Dear colleague,

The first calculation below is wrong, and its lines carry the letter W. It subtracts the raw frequencies of two modes of a resonator without normalising each to its nominal value, and on the model die described here it gives too small a noise penalty for temperature compensation. I follow it with the symptom that exposes it, the faulty line, the mended derivation and the size of the error.

The die and the conventions

Take two silicon resonators on one die. One is driven in two modes at once, and you count both frequencies, f₁ and f₂, over the same gate interval. The other, which I call the twin, is a copy that runs in mode 1 alone and is left uncompensated. All three oscillations share one temperature T. Let θ = T − T₀ be its departure from a reference value, and let F₁ and F₂ be the nominal frequencies at T₀, with ratio r = F₂/F₁. The fractional shifts are y₁ = (f₁ − F₁)/F₁ and y₂ = (f₂ − F₂)/F₂. I take them to be linear in θ:

y₁ = a₁θ + z + n₁,   y₂ = a₂θ + z + n₂.   (1)

The temperature coefficients a₁ and a₂ are known, constant, nonzero and unequal. The term z is a constant fractional shift common to both modes and unrelated to temperature. It fixes the scale: I require every output to pass z with unit gain, as a single mode does, because otherwise we could lower a variance by multiplying the output by a small number.

The noises n₁ and n₂ have zero mean and standard deviations s₁ and s₂ per reading. They are independent of each other and of θ. Variances refer to an ensemble of readings with the same gate interval, in which θ has zero mean and root-mean-square value Θ. These premises set the range of validity of everything that follows.

The twin has its own independent noise, of the same size s₁ as that of mode 1. Its fractional shift U therefore has the variance

Var U = a₁²Θ² + s₁².   (2)

I define the noise penalty P of a compensated output as its standard deviation at fixed temperature divided by s₁, the twin's standard deviation at fixed temperature.

To obtain coefficients, write the frequency of mode i as kᵢ√(cᵢ/ρ)/L. Here kᵢ is a fixed number, cᵢ an effective elastic modulus, ρ the density and L a length of the resonator. For free, isotropic expansion at constant mass, ρ is proportional to L⁻³, so the frequency is proportional to √(cᵢL). Its logarithmic derivative at T₀ is

aᵢ = (bᵢ + α)/2,   (3)

where bᵢ = (1/cᵢ)dcᵢ/dT and α is the linear expansion coefficient. At T₀ = 293 K the compiled value for silicon is α = 2.6 ppm/K (Kaye and Laby), where ppm means parts per million.

The other parameters are assumed: F₁ = 10 MHz, F₂ = 25 MHz, b₁ = −60 ppm/K, b₂ = −54 ppm/K, and equal noises s₁ = s₂ = s = 0.01 ppm. They give r = 2.5, a₁ = −28.7 ppm/K and a₂ = −25.7 ppm/K. Every numerical result below belongs to this model die and is no property of silicon itself.

The wrong attempt

The faulty argument runs as follows. Mode 1 drifts in proportion to a₁ and mode 2 in proportion to a₂. Multiply each counter reading by the other mode's coefficient and subtract, and the drifts should cancel:

g = (a₁f₂ − a₂f₁)/(a₁ − a₂),   dg/dT ∝ a₁a₂ − a₂a₁ = 0.   (W1, wrong)

The nominal value of this combined frequency is G = (a₁F₂ − a₂F₁)/(a₁ − a₂), which I take to be nonzero. Its fractional shift is X = (g − G)/G. With the temperature supposedly gone, the readings contribute the changes F₁(z + n₁) and F₂(z + n₂), so that

X = z + (a₁r n₂ − a₂n₁)/(a₁r − a₂).   (W2, wrong)

The variances of independent terms add. Introducing the abbreviation

V = (a₁²r²s₂² + a₂²s₁²)/(a₁r − a₂)²,   (4)

the attempt concludes that

Var X = V at every Θ,   P = √V/s₁.   (W3, wrong)

On our die this promises a temperature-free output with a scatter of 0.0166 ppm and a penalty of 1.66. By (2), it also promises to beat the twin as soon as Θ exceeds √(V − s₁²)/|a₁| = 0.459 mK.

The symptom

Warm the die by ΔT = 1 K and average away the noise. According to (1), the two counter readings change by

a₁F₁ΔT = −287.0 Hz   and   a₂F₂ΔT = −642.5 Hz.

The combination g gives f₁ the weight −8.567 and f₂ the weight 9.567. It therefore moves by −3690 Hz, out of a nominal G = 153.5 MHz. That is a shift of −24.0 ppm in the output that was declared free of temperature, while the twin moves by −28.7 ppm.

You can see this without a thermometer. Vary the temperature and plot the mean of X against the mean of U. The attempt predicts a horizontal line, but the model gives a line of slope 0.837. The supposedly compensated resonator follows its uncompensated neighbour through most of the drift.

A second symptom shows on paper. Put an ideal divide-by-two stage between mode 2 and its counter. It halves both f₂ and F₂, so y₂, a₂ and s₂ stay as they were. It also halves r, and the penalty in (W3) jumps from 1.66 to 4.34. I show below that zero drift and unit gain fix the weights of y₁ and y₂ uniquely, so the true penalty cannot change when the divider goes in.

The faulty line

The fault is in (W1). The coefficients a₁ and a₂ are slopes of fractional shifts, whereas g is built from frequencies in hertz, whose slopes are a₁F₁ and a₂F₂. The words "in proportion to" hid two different constants of proportionality. Differentiating g properly gives

dg/dT = (a₁a₂F₂ − a₂a₁F₁)/(a₁ − a₂) = a₁a₂(F₂ − F₁)/(a₁ − a₂).

Dividing by G, we find that X has the temperature coefficient

κ = a₁a₂(r − 1)/(a₁r − a₂).   (5)

Thus (W2) lacks a term κθ, and the true variance of the raw output is

Var X = κ²Θ² + V.   (6)

The quantity V is the correct variance of X at fixed temperature. The mistake is to offer it as the variance of a temperature-free output. Dividing by G after the subtraction cannot repair this, because one common divisor rescales the residual drift without cancelling it.

Three checks would let the error through. The units in (W1) agree, since its weights are pure numbers. The gain for z is one. And a trial with equal nominal frequencies succeeds, since (5) vanishes at r = 1. With nonzero a₁ and a₂, however, it vanishes at no other ratio.

The mended derivation

Normalise first, and combine afterwards. Write a general linear output as Y = w₁y₁ + w₂y₂ with constant weights. Inserting (1) gives

Y = (w₁a₁ + w₂a₂)θ + (w₁ + w₂)z + w₁n₁ + w₂n₂.

Zero drift and unit gain are the two conditions

w₁a₁ + w₂a₂ = 0,   w₁ + w₂ = 1.

Their determinant is a₁ − a₂, which is nonzero, so they have the unique solution w₁ = −a₂/(a₁ − a₂) and w₂ = a₁/(a₁ − a₂). These are the weights of (W1), now attached to the quantities for which they hold. The temperature-free output is

Y = (a₁y₂ − a₂y₁)/(a₁ − a₂) = z + (a₁n₂ − a₂n₁)/(a₁ − a₂).   (7)

Square the noise term and average. The cross term contains the mean of n₁n₂, which is zero for independent noises of zero mean. What remains is

Var Y = (a₁²s₂² + a₂²s₁²)/(a₁ − a₂)².   (8)

Each mode's noise is weighted by the other mode's coefficient. Neither nominal frequency appears, so the divider has no effect. Since the two conditions have used up both weights, no other linear combination of the two readings with zero drift and unit gain exists that could have less noise.

If you prefer to work in hertz, use the slopes in hertz as weights and form a₁F₁f₂ − a₂F₂f₁. Its nominal value is F₁F₂(a₁ − a₂), and its departure from that value is F₁F₂(a₁y₂ − a₂y₁). The quotient is again (7).

For equal noises, (8) gives

P² = (a₁² + a₂²)/(a₁ − a₂)² = 1 + 2a₁a₂/(a₁ − a₂)².   (9)

Coefficients of the same sign therefore give P > 1, and P grows without bound as they approach a common nonzero value. Coefficients of opposite sign give P < 1. By (3), the difference in the denominator is a₁ − a₂ = (b₁ − b₂)/2. Thermal expansion drops out of it, so in this model the separation of the coefficients comes from the two moduli.

To see where the noise enters, read the pair of modes as a thermometer. The estimate θ* = (y₁ − y₂)/(a₁ − a₂) has mean θ at fixed temperature and is insensitive to z. Its standard deviation is √(s₁² + s₂²)/|a₁ − a₂|, which is 4.71 mK on our die. Substitution shows that Y = y₁ − a₁θ*. Compensation thus removes the true drift of mode 1 and, in the same operation, adds the thermometer's error multiplied by −a₁.

The size of the error

On our die, (8) gives a standard deviation of 0.128 ppm and a penalty P = 12.8. The attempt claimed 1.66, so it understates the penalty by a factor of 7.76, and the variance by a factor of 60.2. It also claimed zero drift, whereas (5) gives κ = −24.0 ppm/K, which is 83.7% of the twin's coefficient.

The two errors have one cause. Written in fractional shifts, the raw output is X = v₁y₁ + v₂y₂, with

v₁ = −a₂/(a₁r − a₂) = −0.558,   v₂ = a₁r/(a₁r − a₂) = 1.56.

These weights sum to one but are smaller in magnitude than w₁ and w₂, so they amplify the noise less. In terms of them, (5) reads κ = a₂(1 − v₁/w₁). The raw output has therefore gone 6.51% of the way from mode 2 alone to full compensation, and it keeps the rest of that mode's drift.

Close nominal frequencies do not remove the need to normalise. With the same coefficients and F₂ lying 1% above F₁, equation (5) still leaves −2.24 ppm/K, or 7.82% of the twin's coefficient.

Now let the temperature fluctuate. Equations (2), (6) and (8) give these standard deviations for the twin U, the raw output X and the mended output Y:

Θ = 1 mK:   U 0.0304 ppm,   X 0.0292 ppm,   Y 0.128 ppm
Θ = 10 mK:   U 0.287 ppm,   X 0.241 ppm,   Y 0.128 ppm
Θ = 100 mK:   U 2.87 ppm,   X 2.40 ppm,   Y 0.128 ppm

The attempt promised 0.0166 ppm in every row. In the last row the raw output scatters 145 times as much as promised and 18.7 times as much as the mended output. In the first row it is quieter than the mended output. Equating (6) and (8) shows that it stays quieter for Θ below √(Var Y − V)/|κ| = 5.30 mK, so choosing the output with the smaller scatter on such a steady die would select the faulty formula.

The raw output leaves its promised level of 0.0166 ppm as Θ grows and climbs alongside the twin, while the mended output stays flat at 0.128 ppm. The figure shows the three standard deviations from (2), (6) and (8) against Θ on logarithmic axes, for our die with r = 2.5 and s = 0.01 ppm. To the left of the mark at 5.30 mK, the smaller noise of X hides the drift that it has failed to cancel.

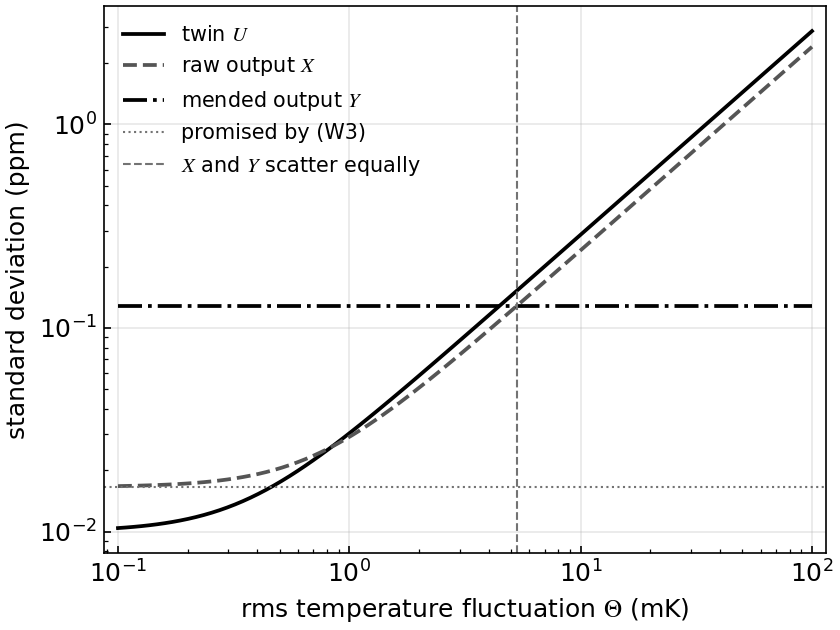

Finally, compensation pays when Var Y is smaller than Var U. For equal noises and coefficients of the same sign, (2) and (9) turn this into a₁²Θ² > 2a₁a₂s²/(a₁ − a₂)², that is,

Θ > s√(2a₂/a₁)/|a₁ − a₂| = 4.46 mK.   (10)

The attempt put this threshold at 0.459 mK, too low by a factor of 9.71. Below the true threshold your uncompensated twin is the steadier reference. Above it the output (7) is steadier, by a factor of 22.3 in standard deviation at Θ = 100 mK.

With best wishes